\section*{Rate maximum in bimolecular Langmuir--Hinshelwood growth}

\subsection*{Statement}

Two gaseous precursors, A and B, adsorb on the same surface sites and react there with each other to grow a film. Let $P_A$ and $P_B$ be their partial pressures at the surface, $K_A$ and $K_B$ their adsorption constants (inverse pressures), $k$ the rate constant of the surface reaction, and $R$ the number of reaction events per unit area and time. Under premises P1 to P5 below,
\begin{equation}
R=\frac{k\,K_AP_A\,K_BP_B}{(1+K_AP_A+K_BP_B)^2}. \label{law}
\end{equation}
Write $a=K_AP_A$ and $b=K_BP_B$. At fixed temperature and fixed $P_B>0$, the following holds for all $P_A>0$.

\begin{enumerate}
\item[(i)] The rate has a single maximum, which lies at
\begin{equation}
K_AP_A^{*}=1+K_BP_B . \label{peak}
\end{equation}
\item[(ii)] The maximum rate is
\begin{equation}
R_{\max}=\frac{k\,K_BP_B}{4\,(1+K_BP_B)} . \label{rmax}
\end{equation}
\item[(iii)] The reaction order in A, defined as $n_A=\partial\ln R/\partial\ln P_A$ at fixed $P_B$ and temperature, is
\begin{equation}
n_A=\frac{1+b-a}{1+b+a}. \label{order}
\end{equation}
It is positive below the peak, zero at the peak and negative beyond it, and it tends to $-1$ as $P_A\to\infty$.
\item[(iv)] With the reduced pressure $x=P_A/P_A^{*}$, the whole curve is
\begin{equation}
\frac{R}{R_{\max}}=\frac{4x}{(1+x)^2}. \label{profile}
\end{equation}
\end{enumerate}

\subsection*{Premises}

\textbf{P1. Sites.} The surface has $N$ identical sites per unit area. A site is empty or holds one molecule of A or one of B. The corresponding fractions are $\theta_*$, $\theta_A$ and $\theta_B$. Reaction intermediates and products hold a vanishing fraction of the sites.

\textbf{P2. Gas.} The gas at the surface is ideal and has a Maxwell velocity distribution at the surface temperature $T$. The pressures $P_A$ and $P_B$ are the values at the surface, so any pressure difference across the gas layer above it has already been taken into account.

\textbf{P3. Adsorption.} A molecule of species $i$ ($i=A,B$) that strikes an empty site adsorbs, without dissociating, with probability $s_i$. One that strikes an occupied site returns to the gas. An adsorbed molecule desorbs with rate constant $k_{d,i}$. Neither $s_i$ nor $k_{d,i}$ depends on coverage.

\textbf{P4. Surface reaction.} The slow step is the irreversible reaction of an adsorbed A with an adsorbed B on a neighbouring site. The occupants are distributed over the sites at random, and the rate constant $\kappa$ of a neighbouring pair does not depend on coverage.

\textbf{P5. Fast adsorption.} The surface is in a steady state. Each reaction event, together with the fast steps that follow it, removes $\nu_i$ molecules of species $i$ from the adsorbed layer. This removal is slow compared with adsorption, and equation \eqref{law} is the limit in which the ratio of the two rates goes to zero.

\subsection*{Derivation of the rate law}

\textbf{Step 1: supply from the gas.} Let $n_i=P_i/(k_BT)$ be the number density of species $i$, $m_i$ its molecular mass and $k_B$ the Boltzmann constant. The number of molecules that strike unit area in unit time is the integral of the normal velocity $v$ over the molecules that move towards the surface:
\begin{equation}
J_i=n_i\sqrt{\frac{m_i}{2\pi k_BT}}\int_0^\infty v\,e^{-m_iv^2/(2k_BT)}\,dv
=\frac{P_i}{\sqrt{2\pi m_ik_BT}} . \label{flux}
\end{equation}
The integral equals $k_BT/m_i$, which gives the last form.

\textbf{Step 2: balance of each adsorbed species.} A fraction $\theta_*$ of the molecules strikes empty sites, so species $i$ adsorbs at the rate $s_iJ_i\theta_*$. It desorbs at the rate $Nk_{d,i}\theta_i$. In the steady state the difference supplies the reaction:
\begin{equation}
s_iJ_i\theta_*-Nk_{d,i}\theta_i=\nu_iR . \label{balance}
\end{equation}
Define the adsorption constant and the ratio of removal to adsorption by
\begin{equation}
K_i=\frac{s_i}{Nk_{d,i}\sqrt{2\pi m_ik_BT}},\qquad
\rho_i=\frac{\nu_iR}{s_iJ_i\theta_*}. \label{defs}
\end{equation}
Division of equation \eqref{balance} by $Nk_{d,i}$ then gives
\begin{equation}
\theta_i=K_iP_i\,\theta_*\,(1-\rho_i). \label{finite}
\end{equation}
Premise P5 is the limit $\rho_i\to0$, in which
\begin{equation}
\theta_A=a\,\theta_*,\qquad \theta_B=b\,\theta_* . \label{equil}
\end{equation}

\textbf{Step 3: coverages.} By P1 the three fractions add up to one. Hence $\theta_*(1+a+b)=1$, and
\begin{equation}
\theta_*=\frac{1}{1+a+b},\qquad
\theta_A=\frac{a}{1+a+b},\qquad
\theta_B=\frac{b}{1+a+b}. \label{cover}
\end{equation}

\textbf{Step 4: rate.} Let each site have $z$ neighbours. There are $N\theta_A$ molecules of A per unit area, and each has on average $z\theta_B$ neighbours of kind B, because the occupants are distributed at random. The number of reactive pairs per unit area is therefore $Nz\theta_A\theta_B$, and
\begin{equation}
R=k\,\theta_A\theta_B,\qquad k=Nz\kappa . \label{pair}
\end{equation}
This convention gives $k$ the dimension of events per area and time. Insertion of equation \eqref{cover} yields equation \eqref{law}.

\subsection*{Proof of the maximum}

\textbf{Step 5: stationary point.} At fixed $b$ the quotient rule gives
\begin{equation}
\frac{\partial R}{\partial a}
=kb\,\frac{(1+a+b)^2-2a(1+a+b)}{(1+a+b)^4}
=kb\,\frac{1+b-a}{(1+a+b)^3}. \label{deriv}
\end{equation}
The denominator and the factor $kb$ are positive. The derivative thus has the sign of $1+b-a$: the rate rises for $a<1+b$ and falls for $a>1+b$. The point $a=1+b$ is therefore the single maximum on $a>0$. Since $a=K_AP_A$ and $K_A$ is constant at fixed temperature, this proves (i).

\textbf{Step 6: height.} At $a=1+b$ the denominator of the rate law is $[2(1+b)]^2$, so
\begin{equation}
R_{\max}=\frac{k(1+b)b}{4(1+b)^2}=\frac{kb}{4(1+b)},
\end{equation}
which is (ii).

\textbf{Step 7: shape.} By equation \eqref{peak}, $a=x(1+b)$. Substitution into the rate law gives
\begin{equation}
R=\frac{k\,x(1+b)\,b}{(1+b)^2(1+x)^2}
=\frac{kb}{4(1+b)}\;\frac{4x}{(1+x)^2},
\end{equation}
which is (iv). The identity $(1+x)^2-4x=(1-x)^2$ turns it into
\begin{equation}
1-\frac{R}{R_{\max}}=\left(\frac{1-x}{1+x}\right)^2 . \label{square}
\end{equation}
The right side is zero at $x=1$ and positive at every other $x>0$. This confirms the maximum without a derivative.

\textbf{Step 8: order.} At fixed temperature $\partial\ln P_A=\partial\ln a$. The logarithm of the rate law is $\ln R=\ln(kb)+\ln a-2\ln(1+a+b)$, so
\begin{equation}
n_A=1-\frac{2a}{1+a+b}=1-2\theta_A=\frac{1-x}{1+x}. \label{ordercov}
\end{equation}
The first form is equation \eqref{order}, and its limit for $a\to\infty$ is $-1$. This proves (iii).

Equation \eqref{ordercov} also gives the cause of the peak. A small relative rise in $P_A$ adds A to the surface but takes sites from B. The two effects cancel when A holds half of all sites. At the peak the coverages are
\begin{equation}
\theta_A=\frac12,\qquad \theta_B=\frac{b}{2(1+b)},\qquad \theta_*=\frac{1}{2(1+b)} . \label{peakcov}
\end{equation}

\subsection*{Consequences}

\textbf{Two pressures for one rate.} The profile \eqref{profile} does not change when $x$ is replaced by $1/x$. Each rate below the maximum is therefore reached at two pressures of A, one on each side of the peak, whose product is $(P_A^{*})^2$. A single value of the rate does not tell which branch the reactor is on. The sign of $n_A$ does.

\textbf{Width of the peak.} Let $f$ be a fraction between 0 and 1, and let $w=\sqrt{1-f}$. By equation \eqref{square}, $R\ge fR_{\max}$ means $|1-x|\le w(1+x)$, that is
\begin{equation}
\frac{1-w}{1+w}\;\le\;\frac{P_A}{P_A^{*}}\;\le\;\frac{1+w}{1-w}. \label{window}
\end{equation}

\textbf{Uniformity.} Let the pressure of A at some place on the wafer be $P_A^{*}(1-\delta)$ with $0<\delta<1$, while $T$ and $P_B$ are the same everywhere. Equation \eqref{square} with $x=1-\delta$ gives the relative loss of rate
\begin{equation}
1-\frac{R}{R_{\max}}=\frac{\delta^2}{(2-\delta)^2}. \label{loss}
\end{equation}
The loss is of second order in $\delta$. Away from the peak the relative change of rate is $-n_A\delta$ to first order. Operation at the peak thus removes the first-order effect of depletion of A on film uniformity.

\textbf{Initial slope.} For $P_A\to0$ the rate law becomes $R=SP_A$ with $S=kK_Ab/(1+b)^2$. Multiplication by $P_A^{*}=(1+b)/K_A$ gives
\begin{equation}
R_{\max}=\tfrac14\,S\,P_A^{*}. \label{slope}
\end{equation}
The maximum is one quarter of the rate that the initial straight line would reach at the peak pressure.

\textbf{No joint maximum.} The rate law is symmetric in A and B, so at fixed $P_A$ the rate peaks at $b=1+a$. The conditions $a=1+b$ and $b=1+a$ would together require $0=2$. There is thus no pair of finite pressures at which both orders vanish. Along the line of peaks $R_{\max}$ rises with $b$ and approaches $k/4$ without reaching it.

\textbf{Temperature.} Let $\beta=1/(k_BT)$, and define the energies $E=-d\ln k/d\beta$ and $q_i=d\ln K_i/d\beta$. The pressures are held fixed. The rate depends on $\beta$ through $k$, $a$ and $b$, and the logarithmic derivatives of $R$ with respect to $a$ and $b$ are $n_A$ and $n_B=1-2\theta_B$. The apparent activation energy is therefore
\begin{equation}
-\frac{\partial\ln R}{\partial\beta}=E-n_Aq_A-n_Bq_B . \label{eapp}
\end{equation}
At the peak $n_A=0$ and, by equation \eqref{peakcov}, $n_B=1/(1+b)$. The apparent activation energy there is $E-q_B/(1+b)$, and $q_A$ drops out. The position of the peak obeys
\begin{equation}
\frac{d\ln P_A^{*}}{d\beta}=-q_A+\frac{b}{1+b}\,q_B . \label{shift}
\end{equation}
Since $\beta$ falls on heating, the peak moves to higher $P_A$ on heating if $q_A>q_B\,b/(1+b)$, and to lower $P_A$ if the inequality is reversed.

\subsection*{Numerical illustration: a model of tungsten silicide growth}

Let A be WF$_6$ and B be dichlorosilane, SiH$_2$Cl$_2$, at a surface temperature of 823 K. The model takes premises P1 to P5 to hold for this pair. Each reaction event is followed by fast steps that complete one formula unit WSi$_2$. The overall reaction is assumed to be 2WF$_6$ + 7SiH$_2$Cl$_2$ $\to$ 2WSi$_2$ + 3SiF$_4$ + 14HCl, with both reactants taken from the adsorbed layer. Per formula unit WSi$_2$ this removes on average $\nu_A=1$ molecule of WF$_6$ and $\nu_B=7/2$ molecules of SiH$_2$Cl$_2$. If a formula unit occupies the volume $\Omega$ in the film, the growth rate is $G=\Omega R$.

The partial pressure of dichlorosilane is fixed at 60 Pa. The model parameters are assumed values: $K_A=$ 1 Pa$^{-1}$, $K_B=$ 0.02 Pa$^{-1}$, $k=$ 200 nm$^{-2}$\,s$^{-1}$ and $\Omega=$ 0.04 nm$^3$. All results below belong to this model.

\textbf{Peak.} The dichlorosilane term is $b=K_BP_B=$ 1.20. Equation \eqref{peak} places the peak at a WF$_6$ pressure of
\[
P_A^{*}=\frac{1+b}{K_A}=\text{2.20 Pa}.
\]
Equation \eqref{rmax} gives $R_{\max}=$ 27.3 nm$^{-2}$\,s$^{-1}$, and the growth rate at the peak is 1.09 nm/s.

\textbf{Both sides of the peak.} At half the peak pressure and at twice the peak pressure the profile \eqref{profile} gives the same factor, $8/9$, and hence the same growth rate, 0.970 nm/s. The order in WF$_6$ is $+1/3$ at the lower pressure and $-1/3$ at the higher one. On the second branch, more WF$_6$ slows the growth.

The growth-rate peak is higher and lies at a higher WF$_6$ pressure when the dichlorosilane pressure is 120 Pa than when it is 60 Pa, and it is lower and lies at a lower WF$_6$ pressure at 30 Pa. The figure shows $G$ from equation \eqref{law} against $P_A$ for these three values of $P_B$, with $T$, $K_A$, $K_B$, $k$ and $\Omega$ fixed at the values above. On the logarithmic pressure axis each curve is symmetric about its peak, so the two pressures that give the same rate lie at equal distances on either side.

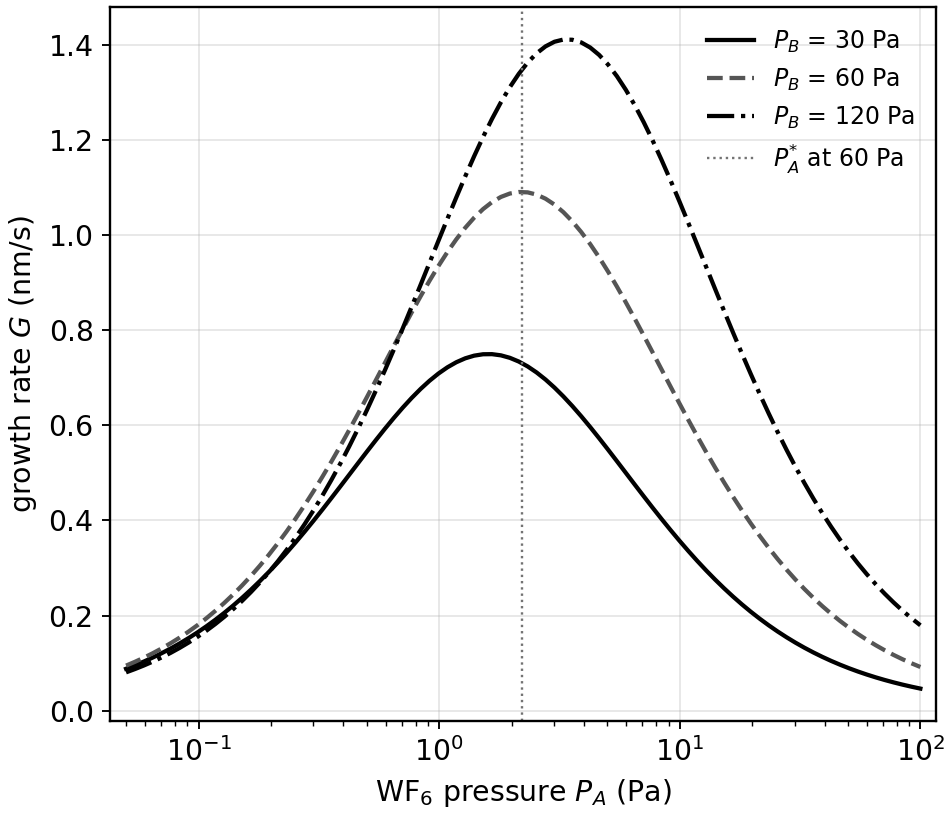

\textbf{Window.} For growth at no less than a fraction 0.9 of the maximum rate, equation \eqref{window} requires a WF$_6$ pressure between 1.14 Pa and 4.23 Pa.

\textbf{Depletion across the wafer.} Let the WF$_6$ pressure fall by a fraction 0.2 from one edge of the wafer to the other, at constant $T$ and $P_B$. If the first edge is at the peak, equation \eqref{loss} gives a loss of growth rate of 1.23 percent. If the first edge is at one fifth of the peak pressure, the profile \eqref{profile} gives a loss of 14.4 percent. The peak thus gives the more uniform film of the two.

\textbf{Check of fast adsorption.} Premise P5 can be tested within the model. Let $r=R/k=\theta_A\theta_B$ and $g_i=\nu_ik/(s_iJ_i)$. Equation \eqref{finite} and the sum of the fractions then become
\begin{equation}
\theta_A=a(\theta_*-g_Ar),\quad
\theta_B=b(\theta_*-g_Br),\quad
\theta_*=\frac{1+r(ag_A+bg_B)}{1+a+b}. \label{full}
\end{equation}
The molecular masses are 297.83 amu for WF$_6$ and 101.0 amu for SiH$_2$Cl$_2$, and the adsorption probability on an empty site is assumed to be 0.5 for both. At the peak pressure equation \eqref{flux} gives $J_A=$ 1.17 × 10⁴ nm$^{-2}$\,s$^{-1}$ and $J_B=$ 5.48 × 10⁵ nm$^{-2}$\,s$^{-1}$. The solution of $r=\theta_A\theta_B$ with equation \eqref{full} is a rate that lies 0.079 percent below $R_{\max}$. With these parameters the finite speed of adsorption therefore changes the growth rate at $P_A^{*}$ by less than one part in a thousand, and the model growth rate there remains 1.09 nm/s.